# Hidden crossings solved exactly: one entry level and two capture levels

Adiabatic energy curves of one symmetry can keep a finite gap at every real internuclear distance $R$ and still be joined at complex $R$. A slow collision moves probability between them through these joints. This page states the rule for the transition probability, builds a three-level model of $\mathrm{Be^{4+}+H}(n=2)$ capture in which the branch points, the exponents and the final probabilities have closed forms, and compares the exact solution with the rule.

## 1. The general statement

**Conventions.** The nuclei follow a straight line with speed $v$ and impact parameter $b$, so $R^2=b^2+v^2t^2$. The electronic Hamiltonian is real symmetric at real $R$ and analytic in $R$. States evolve as $e^{-iEt/\hbar}$. The gap between two neighbouring curves is $\Delta E(R)>0$ on the real axis.

The curves are roots of one characteristic equation. If it does not factorise, they are sheets of one analytic function $E(R)$. Two sheets meet at a complex point $R_c$, near which

$$\Delta E\propto\sqrt{R-R_c}.$$

One turn around $R_c$ exchanges the two sheets. Now continue the adiabatic phase factor $\exp\!\big(-\tfrac{i}{\hbar}\int E\,dt\big)$ from the real axis to $R_c$ on one sheet and back on the other. The net exponent contains $\int\Delta E\,dt$, taken from the real axis to the branch point. Its imaginary part changes the modulus of the amplitude. Branch points come in complex-conjugate pairs, and the member that gives a modulus below one is used. On either half of the trajectory

$$|dt|=\frac{1}{v}\left|\frac{R\,dR}{\sqrt{R^2-b^2}}\right| ,$$

and squaring the modulus gives

$$p=\exp\!\left(-\frac{2D}{\hbar v}\right),\qquad D=\left|\operatorname{Im}\int_{\operatorname{Re}R_c}^{R_c}\Delta E(R)\,\frac{R\,dR}{\sqrt{R^2-b^2}}\right|,\qquad \operatorname{Re}R_c>b .$$

For two sheets and one dominant branch point this is the Dykhne–Davis–Pechukas theorem, which holds in the limit $v\to0$. If the system passes several branch points in turn, and one path alone leads to the final sheet, the factors multiply:

$$P=\prod_k p_k .$$

The model below tests both the single factor and the product at finite $v$.

## 2. The model

### Where the levels come from

Take fixed nuclei of charge 4 and 1 and one non-relativistic electron. Keep the monopole term of the interaction with the distant nucleus. In atomic units, without the nuclear repulsion common to all states,

$$E_{\mathrm H}=-\frac18-\frac4R,\qquad E_n=-\frac{8}{n^2}-\frac1R ,$$

for the electron in $\mathrm H(n=2)$ and in $\mathrm{Be^{3+}}(n)$. The capture levels share the term $-1/R$, so they are parallel. Relative to them the entry level rises with $R$:

$$E_{\mathrm H}-E_n=\frac{8}{n^2}-\frac18-\frac3R .$$

The difference vanishes at $R_5=$ 0.814 nm for $n=5$ and at $R_6=$ 1.63 nm for $n=6$. The model keeps one state of each of these two shells and one entry state.

### The Hamiltonian

Put the energy zero midway between the two capture levels, which then lie at $\varepsilon_6=+\delta$ and $\varepsilon_5=-\delta$. Replace the entry level by the straight line through the two crossings, $F(R-R_0)$, where $R_0=(R_5+R_6)/2$ and $F=2\delta/(R_6-R_5)$. In the order (entry, $n=6$, $n=5$),

$$H(R)=\begin{pmatrix}F(R-R_0)&V_6&V_5\\ V_6&\delta&0\\ V_5&0&-\delta\end{pmatrix}.$$

The couplings are constant. The collision is head-on, $b=0$, and the inward passage is $R=R_0-vt$. The model extends this linear law to all real $R$, negative values included, so that the passage has a definite start and end. With $b=0$ the weight $R/\sqrt{R^2-b^2}$ in $D$ equals 1.

The construction gives $\delta=$ 1.33 eV and $F=$ 3.25 eV/nm. The coupling $V_5=V_6=V=$ 0.5 eV is an assumed parameter. All probabilities below therefore belong to the model.

## 3. The sheets and their branch points

### One function instead of three curves

Eliminate the two capture amplitudes from $H\mathbf c=E\mathbf c$. The characteristic equation becomes

$$F(R-R_0)=E-\sum_{k=5,6}\frac{V_k^2}{E-\varepsilon_k}. \tag{1}$$

The energy is a three-valued function of $R$, but $R$ is a single-valued rational function of $E$. This makes the model solvable, and two properties follow.

- **Real axis.** The derivative of the right-hand side is $1+\sum_kV_k^2/(E-\varepsilon_k)^2$, which is positive for real $E$. Each interval between the poles then holds one root, and $E_1<\varepsilon_5<E_2<\varepsilon_6<E_3$ at every real $R$. The curves never cross there.
- **Upper half-plane.** The imaginary part of (1) is
$$F\operatorname{Im}R=\operatorname{Im}E\left(1+\sum_k\frac{V_k^2}{|E-\varepsilon_k|^2}\right),$$
so $\operatorname{Im}R>0$ implies $\operatorname{Im}E>0$ on every sheet.

### Closed form of the branch points

Two sheets meet where $dR/dE=0$. For equal couplings,

$$1+\frac{V^2}{(E-\delta)^2}+\frac{V^2}{(E+\delta)^2}=0 .$$

This is a quadratic equation for $E^2$. With $w=\sqrt{1+2(V/\delta)^2}$ and $V<2\delta$, which means $1<w<3$, its four solutions are

$$E_c=\frac{\delta}{2}\left[\pm\sqrt{(w+1)(3-w)}\pm i\sqrt{(w-1)(w+3)}\right],$$

with independent signs. Inserting them in (1) gives the two branch points with $\operatorname{Im}R_c>0$:

$$R_c=R_0+\frac{\delta/F}{4}\left[\pm(3-w)^{3/2}(w+1)^{1/2}+i\,(3+w)^{3/2}(w-1)^{1/2}\right]. \tag{2}$$

The four roots $E_c$ are distinct, so $R''(E_c)\neq0$. Near a branch point $R-R_c\simeq\tfrac12R''(E_c)(E-E_c)^2$, and therefore

$$\Delta E\simeq\pm2\sqrt{\frac{2(R-R_c)}{R''(E_c)}} .$$

This is the square root required by the general statement.

With the model's numbers the points lie at $\operatorname{Re}R_c=$ 1.60 nm and 0.842 nm, both with $\operatorname{Im}R_c=$ 0.313 nm.

### Which sheets are joined

For $V\to0$ the right-hand point tends to the crossing at $R_6$, where the two-state problem joins $E_2$ and $E_3$. As $V$ grows, the vertical segment from $\operatorname{Re}R_c$ to $R_c$ can change partners only by meeting the other branch point of the upper half-plane. By (2) the two real parts differ for all $V<2\delta$. The right-hand point thus joins $E_2$ with $E_3$, and by the symmetry of the model the left-hand point joins $E_1$ with $E_2$.

## 4. The exponent $D$

Go up the vertical segment on the lower sheet and return on the upper one. In the $E$-plane this is a path from a real energy below $\varepsilon_k$ to a real energy above it, and it stays in the upper half-plane. Hence

$$\int_{\operatorname{Re}R_c}^{R_c}\Delta E\,dR=-\int_{\rm path}E\,\frac{dR}{dE}\,dE .$$

Equation (1) supplies the integrand and its primitive:

$$F\int E\,\frac{dR}{dE}\,dE=\frac{E^2}{2}+\sum_jV_j^2\left[\ln(E-\varepsilon_j)-\frac{\varepsilon_j}{E-\varepsilon_j}\right].$$

Both ends of the path are real, so the imaginary part comes from the logarithms alone. The argument of $E-\varepsilon_k$ falls from $\pi$ to 0, while the argument of the other difference has the same value at both ends. The result is

$$D_k=\frac{\pi V_k^2}{F},\qquad p_k=\exp\!\left(-\frac{2\pi V_k^2}{\hbar vF}\right). \tag{3}$$

The other capture level shifts $R_c$, as (2) shows, but leaves $D_k$ unchanged. The model has $D=$ 0.242 eV nm at each branch point.

## 5. The exact solution of the Schrödinger equation

The rule has now given its prediction. The time-dependent problem can be solved independently of it. Write $\beta=Fv$ and $\nu_k=V_k^2/(\hbar\beta)$. The amplitudes obey

$$i\hbar\dot a_0=-\beta t\,a_0+\sum_kV_ka_k,\qquad i\hbar\dot a_k=\varepsilon_ka_k+V_ka_0 .$$

**Step 1: go to the energy variable.** Set $a_j(t)=\int A_j(E)\,e^{-iEt/\hbar}\,dE$. The second equation gives $A_k=V_kA_0/(E-\varepsilon_k)$. In the first, the factor $t$ becomes $-i\hbar\,d/dE$ acting on $A_0$ after integration by parts. What remains is a first-order equation:

$$\frac{dA_0}{dE}=\frac{i}{\hbar}\,t(E)\,A_0,\qquad t(E)=-\frac1\beta\left(E-\sum_k\frac{V_k^2}{E-\varepsilon_k}\right).$$

Here $t(E)$ is the time at which $E$ is an adiabatic energy, the same function as in (1). Integration gives

$$A_0(E)=e^{-iE^2/(2\hbar\beta)}\prod_k(E-\varepsilon_k)^{i\nu_k}.$$

**Step 2: choose the contour.** Let it run from left to right above both points $\varepsilon_k$, with its left end turned upward and its right end downward. There $A_0$ vanishes, so the integration by parts has no boundary terms. For $t\to-\infty$ the factor $e^{-iEt/\hbar}$ decays in the upper half-plane, and the points $\varepsilon_k$ contribute nothing. The system starts in the entry state.

**Step 3: find the survival probability.** For large $|t|$ the amplitude $a_0$ comes from the stationary point $E\simeq-\beta t$, and $|a_0|^2\to2\pi\hbar\beta\,|A_0|^2$.

- At early times $E$ is large and positive, both arguments are 0, and $|A_0|^2=1$. The conserved norm is therefore $2\pi\hbar\beta$.
- At late times $E$ is large and negative, both arguments are $\pi$, and $|A_0|^2=e^{-2\pi(\nu_5+\nu_6)}$.

The probability that the electron is still on hydrogen after the passage is

$$P_{\mathrm H}=e^{-2\pi(\nu_5+\nu_6)}=p_5\,p_6 .$$

**Step 4: find the capture probabilities.** For $t\to+\infty$ the contour is pulled down around $\varepsilon_k$. With $u=E-\varepsilon_k$, Hankel's integral for the gamma function and $|\Gamma(1-i\nu)|^2=\pi\nu/\sinh\pi\nu$ give

$$\left|\int u^{-1+i\nu_k}e^{-iut/\hbar}\,du\right|^2=\frac{2\pi}{\nu_k}\left(1-e^{-2\pi\nu_k}\right).$$

Multiply by $V_k^2=\nu_k\hbar\beta$ and divide by the norm. A capture level above $\varepsilon_k$ adds its factor $e^{-2\pi\nu_j}$, because $\varepsilon_k-\varepsilon_j$ then has argument $\pi$. The two results are

$$P_{n=6}=1-p_6,\qquad P_{n=5}=p_6(1-p_5).$$

The three probabilities add up to 1.

## 6. Comparison with the general statement

The entry state begins on the top sheet $E_3$. Read the rule along the inward path:

1. At the branch point near $R_6$ the system moves to $E_2$ with probability $p_6$. If it stays on $E_3$, it ends in $n=6$.
2. At the branch point near $R_5$ it moves from $E_2$ to $E_1$ with probability $p_5$. If it stays on $E_2$, it ends in $n=5$.
3. On $E_1$ it ends in the entry state.

This reproduces all three exact probabilities. The rule was stated for $v\to0$, but in this model it holds for every $v>0$. The reason is visible in Step 1: the exact amplitude and the continued adiabatic phase are built from the same function $t(E)$, related by

$$\int E\,dt=Et-\int t\,dE ,$$

and the logarithms around $\varepsilon_k$ fix the modulus in both.

For one inward passage with $V_5=V_6$, so that $p_5=p_6=p$:

| $v$ (km/s) | $p$ | capture into $n=6$ | capture into $n=5$ | still on H |
|---|---|---|---|---|
| 300 | 0.0865 | 0.914 | 0.0790 | 0.00748 |
| 600 | 0.294 | 0.706 | 0.208 | 0.0865 |
| 900 | 0.442 | 0.558 | 0.247 | 0.196 |

The slower the passage, the more probability stays on the top adiabatic sheet and the more capture goes into $n=6$. Capture into $n=5$ needs one hidden crossing and one adiabatic passage. Its probability $p(1-p)$ is largest at $p=1/2$, which by (3) means

$$v=\frac{2\pi V^2}{\hbar F\ln2},$$

or 1060 km/s in the model.

Reading the rule along the inward path gives three final probabilities, plotted here against $v$ for a head-on passage with $V_5=V_6=$ 0.5 eV and $F=$ 3.25 eV/nm. As the speed grows, capture into $n=6$ falls and survival on hydrogen rises, while capture into $n=5$ passes through a broad maximum. At the marked speed, where $p=1/2$, this maximum meets the survival curve at 1/4.

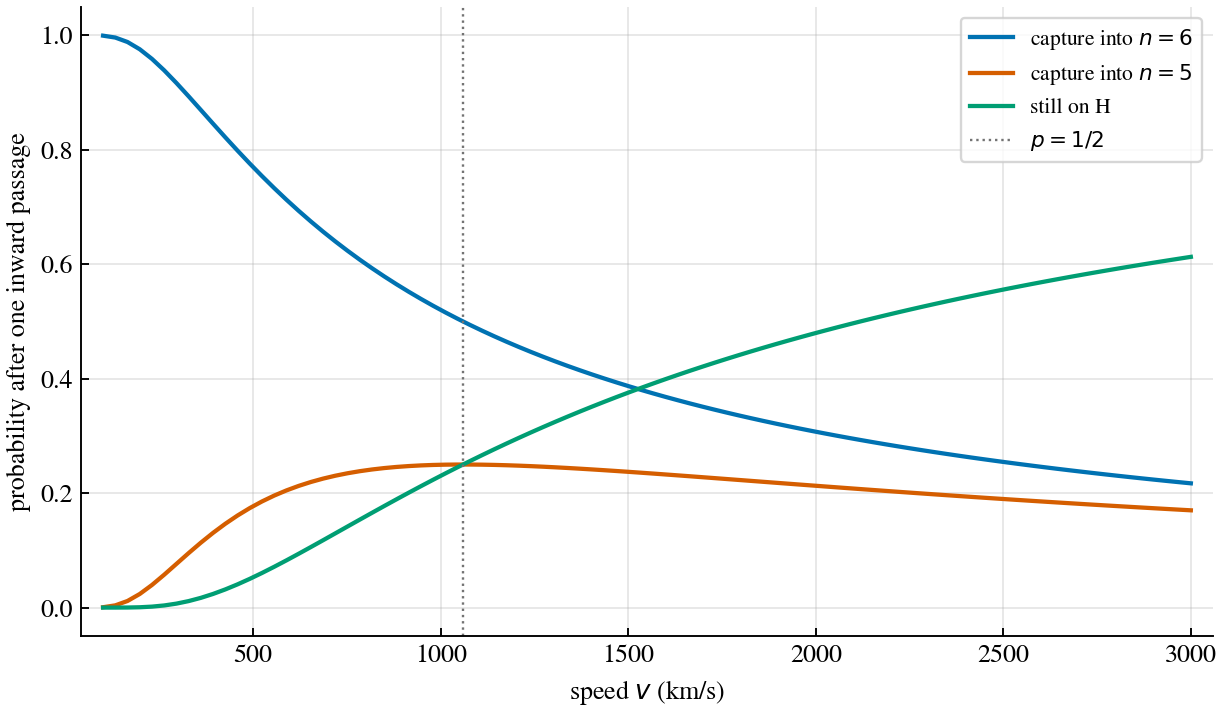

## 7. Using the impact parameter

For $b>0$ the weight $g(R)=R/\sqrt{R^2-b^2}$ returns. Take the entry level and $n=6$ alone, with $\Delta E=2\sqrt{V^2+F^2(R-R_6)^2/4}$ and $b<R_6$. The branch point is $R_c=R_6+2iV/F$. On the segment $R=R_6+(2iV/F)s$ the gap is $2\sqrt{1-s^2}\,V$, so

$$D(b)=4\,\frac{V^2}{F}\int_0^1\sqrt{1-s^2}\;\operatorname{Re}\,g\!\left(R_6+\frac{2iV}{F}s\right)ds .$$

At $b=0$ this returns $\pi V^2/F$, in agreement with (3). For $V/F\to0$ the weight can be taken at $R_6$, which gives

$$D(b)\to\frac{\pi V^2}{F\sqrt{1-b^2/R_6^2}} .$$

That is the head-on result with $v$ replaced by the radial speed at the crossing. For $b=$ 0.8 nm the full integral gives $D(b)/D(0)=$ 1.141, and the limiting form gives 1.147. Here the general statement serves as the slow-collision formula, because the entry level is no longer linear in time.

## 8. From a chain to an ionisation probability

Steps 1 to 3 hold for any number $N$ of parallel levels with couplings $V_k$. The Hamiltonian is real symmetric, so time reversal gives the outward passage the same survival probability. On the way out the sloped level rises through all $N$ levels, and the system climbs from the lowest sheet to the highest with

$$P_N=\prod_{k=1}^{N}p_k=\exp\!\left(-\frac{2\pi}{\hbar vF}\sum_{k=1}^{N}V_k^2\right).$$

Let the levels accumulate at a threshold from below, and leave out any coupling to states above it. The sloped state then emerges above the threshold, and the model counts this as ionisation. The probability stays finite for $N\to\infty$ if $\sum_kV_k^2$ converges. With the assumed law $V_k^2=V^2/k^3$ the sum is $\zeta(3)V^2$, and

$$P_{\rm ion}=\exp\!\left(-\frac{2\pi\zeta(3)V^2}{\hbar vF}\right).$$

With the same $V$ and $F$ and $v=$ 600 km/s this is 0.230. The first branch point alone would give 0.294. The infinitely many others reduce it by the factor 0.781.